Contact-area gain of unmerged diamond epitaxy

An unmerged diamond source of width w, bounded by four {111} facets on a (001) wafer, has the contact perimeter P = 2√3 w. Metal wrapped around the whole diamond then has G = 2√3 w/p times the area of a flat merged top contact at fin pitch p, with the fin neck neglected.

THE TERMS

1. On “width w”
w is the full horizontal extent of the cross-section, from left tip to right tip. The cut is taken perpendicular to the fin. Axes: y runs along the fin, z along the wafer normal [001], and x across the fin. A half-width in place of w would double the coefficient.

2. On “four {111} facets”
The fin direction has to be stated; here it is [110]. A facet that runs along the fin has a normal perpendicular to the fin. For a normal (h k l) with h, k, l = ±1 this demands h + k = 0. Of the eight sign choices four remain: (1 −1 1), (1 −1 −1), (−1 1 1) and (−1 1 −1). They are the upper right, lower right, upper left and lower left facets, if x points along [1 −1 0]. For a fin along [100] the condition would be h = 0, which no {111} normal meets. The wafer orientation by itself therefore does not fix the result.

3. On “contact perimeter”
The source is taken as a straight prism of length L whose end faces carry no contact. Its contact area is P L. The flat contact has the same length L, so L cancels from every ratio below.

4. On “flat merged top contact”
The reference is a planar (001) surface that covers the array without gaps and is contacted from above. One interior period of a long array owns the width p of that surface, hence the area p L. The outer edges of the array are left out.

5. On “gain”
G is a ratio of areas, wrapped over flat. The added area per fin is (G − 1) p L. G = 1 means equal areas, and G < 1 means that the wrapped diamond has less contact area than the flat top.

FIRST DERIVATION: PROJECTION ONTO THE WAFER

6. On the tilt of a facet
The unit normal of the upper right facet is n = (1, −1, 1)/√3. Its component along [001] is 1/√3. The other three normals have the same component up to sign. Each facet therefore makes the angle θ with the wafer plane, where cos θ = 1/√3 and θ = 54.74°.

7. On the step from length to horizontal extent
Let facet i have length ℓᵢ in the cross-section. A unit vector along the facet is perpendicular to n within the x–z plane, so its x component has the magnitude |n_z| = 1/√3. The facet thus covers the horizontal extent

aᵢ = ℓᵢ/√3.

8. On why the extents add up to 2w
Go from the left tip to the right tip over the two upper facets. x increases all the way, so no part of the width is covered twice and none is missed. The upper extents add up to w. The same walk over the two lower facets gives w again. Hence

Σ aᵢ = 2w.

9. On the result
Insert aᵢ = ℓᵢ/√3 into this sum:

(ℓ₁ + ℓ₂ + ℓ₃ + ℓ₄)/√3 = 2w,
P = 2√3 w.

Division of P L by p L gives

G = 2√3 w/p.

The height of the diamond was not needed.

10. On diamonds that are not symmetric
Equal facets were not needed either. Let the upper left facet cover the extent a and the upper right facet the extent b, with opposite facets equal. The lengths are √3 a and √3 b, each occurring twice. Their sum is 2√3 (a + b) = 2√3 w. For a ≠ b the two tips lie at different heights, and the perimeter is unchanged at fixed w.

SECOND DERIVATION: GROWTH OF THE CROSS-SECTION

11. On the idea
Move all four facets outward by the same small distance δ. The area gained is the perimeter times δ, up to terms of order δ². The perimeter can therefore be read from the area as a function of facet distance, without measuring or projecting a facet.

12. On the area
Put the origin at the centre of the diamond and let every facet plane lie at the distance d from it. With the unit normals u = (1, −1, 1)/√3 and v = (1, −1, −1)/√3 the cross-section is the set of points r with

|r·u| ≤ d and |r·v| ≤ d.

Use s = r·u and q = r·v as coordinates. In them the region is a square of side 2d. Areas in the s–q plane are |u × v| times areas in the cross-section. From u·v = (1 + 1 − 1)/3 = 1/3 follows |u × v| = √(1 − 1/9) = 2√2/3. Thus

A(d) = 4d²/(2√2/3) = 3√2 d².

13. On the link between d and w
The sum of the normals is u + v = (2, −2, 0)/√3. The unit vector across the fin is (1, −1, 0)/√2, so u + v is 2√2/√3 times that vector. Therefore

s + q = (2√2/√3) x.

The largest x in the region belongs to s = q = d, which is the right tip. There x = √(3/2) d. The left tip lies at the opposite point, and

w = 2√(3/2) d = √6 d.

14. On why the derivative is the perimeter
Replace d by d + δ:

A(d + δ) − A(d) = 6√2 d δ + 3√2 δ².

Geometrically the added shell consists of four rectangles of area ℓᵢ δ, one on each facet, and four corner pieces. A corner piece is a kite with two sides of length δ along the adjacent normals. If these normals enclose the angle β, its area is δ² tan(β/2). The terms linear in δ come from the rectangles alone, so P = dA/dd.

15. On the corner pieces as a check
At the left and right tips cos β = 1/3, hence tan(β/2) = √[(1 − 1/3)/(1 + 1/3)] = 1/√2. At the top and bottom cos β = −1/3, hence tan(β/2) = √2. The four kites add up to 2(1/√2 + √2) δ² = 3√2 δ². This is the quadratic term of the expansion, so the shell is fully accounted for.

16. On the result
The derivative is P = 6√2 d. With d = w/√6,

P = 6√2 w/√6 = 2√3 w.

One period again compares P L with p L, so G = 2√3 w/p.

WHAT EACH ROUTE ASSUMES

17. On the premises shared by both
The crystal axes are mutually perpendicular and equal in length, so the {111} normals have their cubic directions. The fin runs along [110]. The edges are sharp, the prism is straight, its ends are uncontacted, and metal touches all four facets. The neck is shrunk to zero width. The width is taken smaller than the pitch, w < p, so neighbouring diamonds do not touch.

18. On the premises of the projection route
It needs the same tilt for every facet and an outline that a vertical line between the tips crosses once above and once below. It does not need a centre of symmetry or equal facet lengths.

19. On the premises of the growth route
It needs one common distance d from the centre to all four planes, and this makes the four facets equal. It uses the angle between neighbouring normals and the behaviour of area under a uniform outward shift. The shift is a geometrical device: growth at equal facet speeds is not a premise about how the diamond was made.

THE NUMBERS AT THE GIVEN PITCH

20. On SiGe diamonds at 30 nm pitch
Take a model diamond with cubic angles, equal facets and an assumed width of 24 nm. The space between neighbouring tips is p − w = 6 nm. The perimeter is 83.1 nm, and the gain is

G = 2.77.

The wrapped contact therefore adds 53.1 nm of contact width per fin to the 30 nm of the flat top.

21. On the break-even width
G = 1 requires w = p/(2√3), which is 8.66 nm at this pitch. A narrower diamond loses area against the flat top even when it is fully wrapped.

22. On the upper bound
Since w < p, the gain stays below 2√3 = 3.46. It approaches this value as w approaches p. The bound does not depend on the pitch: if w and p shrink by the same factor, G is unchanged.

WHERE THE PREMISES CARRY THE RESULT

23. On “full wrapping”
The lower facets lie in the shadow of the upper ones, since each vertical line from above meets an upper facet first. Metal that arrives along vertical lines alone covers the two upper facets, whose total length is √3 w. The gain is then halved:

G_top = √3 w/p.

For the model diamond this is 1.39. The break-even width doubles to p/√3 = 17.3 nm.

24. On the depth that wrapping must reach
A facet rises by tan θ = √2 per unit of horizontal run. For equal facets the run from the level of the tips to the top is w/2, so the rise is w/√2. The lower half is equally deep. The total height is √2 w, or 33.9 nm for the model diamond. Metal has to pass between the tips and then reach down by half this height to cover the lower facets completely.

25. On “neglecting the fin neck”
Let the fin join the diamond along a horizontal cut of width f through its lower corner, with f < w. The cut removes lower facets that covered the horizontal extent f. By the projection rule their length was √3 f. The part left for the metal is

P_f = √3 (2w − f).

The relative loss is f/(2w). With an assumed neck of 6 nm the loss is 12.5 percent, and the gain falls from 2.77 to 2.42. Subtracting f alone would be wrong, because the lost surface is inclined.

How wide must a diamond be before its contact area exceeds that of the flat top? The figure shows the gain against w at a fixed pitch of 30 nm, for metal on all four facets without a neck, for the same with a neck of 6 nm, and for metal on the upper facets alone. The three lines reach equal areas at widths of 8.66 nm, 11.7 nm and 17.3 nm, and the neck lowers the gain by the same amount at every width.

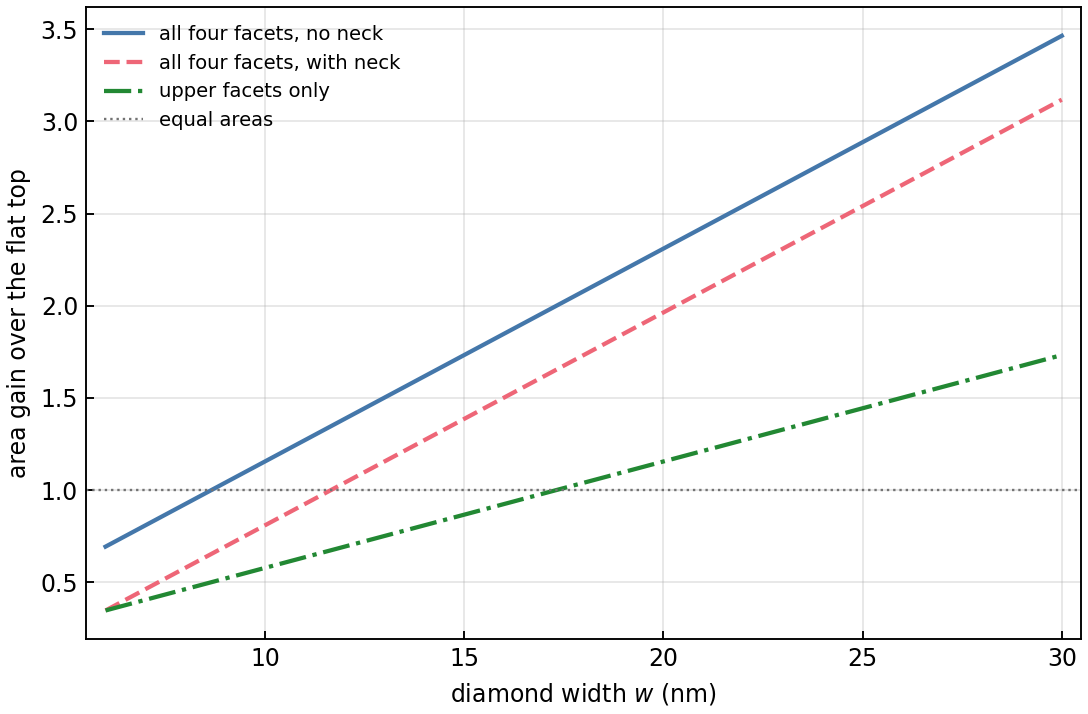

26. On a blunted top
Suppose a (001) flat of width t replaces the upper corner, at fixed w. Inclined surface of length √3 t disappears and flat surface of length t appears. The perimeter becomes

P_t = 2√3 w − (√3 − 1) t.

27. On blunted sides
Suppose vertical faces of height v replace the two side tips, and let w now denote the distance between these faces. They have no horizontal extent, so the inclined facets still add up to 2√3 w. The vertical faces add their own length:

P_v = 2√3 w + 2v.

28. On strained cells
Stretch the cell along [001] by the relative amount ε and hold w fixed. The slope of a {111} facet changes from √2 to √2 (1 + ε). Each facet then has the length (w/2)√[1 + 2(1 + ε)²], and

P(ε) = 2w √[1 + 2(1 + ε)²].

At ε = 0 the relative slope (1/P) dP/dε is 2/3. For an assumed stretch of 1 percent the full formula raises the perimeter, and with it the gain, by 0.668 percent.

29. On the step from area to resistance
Let the metal be at one potential, let the semiconductor just beneath the interface be at another, and let one specific contact resistivity ρ hold on every contacted surface. The surface elements then conduct in parallel. The contact resistance per fin is ρ/(P L) for the wrapped diamond and ρ/(p L) for the flat top. The flat resistance divided by the wrapped one equals G.

30. On unequal resistivities
If the {111} facets have the specific contact resistivity kρ and the flat (001) surface has ρ, the same ratio becomes G/k. Wrapping lowers the contact resistance as long as k < G. For the model diamond the limit is k = 2.77. The area gain itself does not contain k.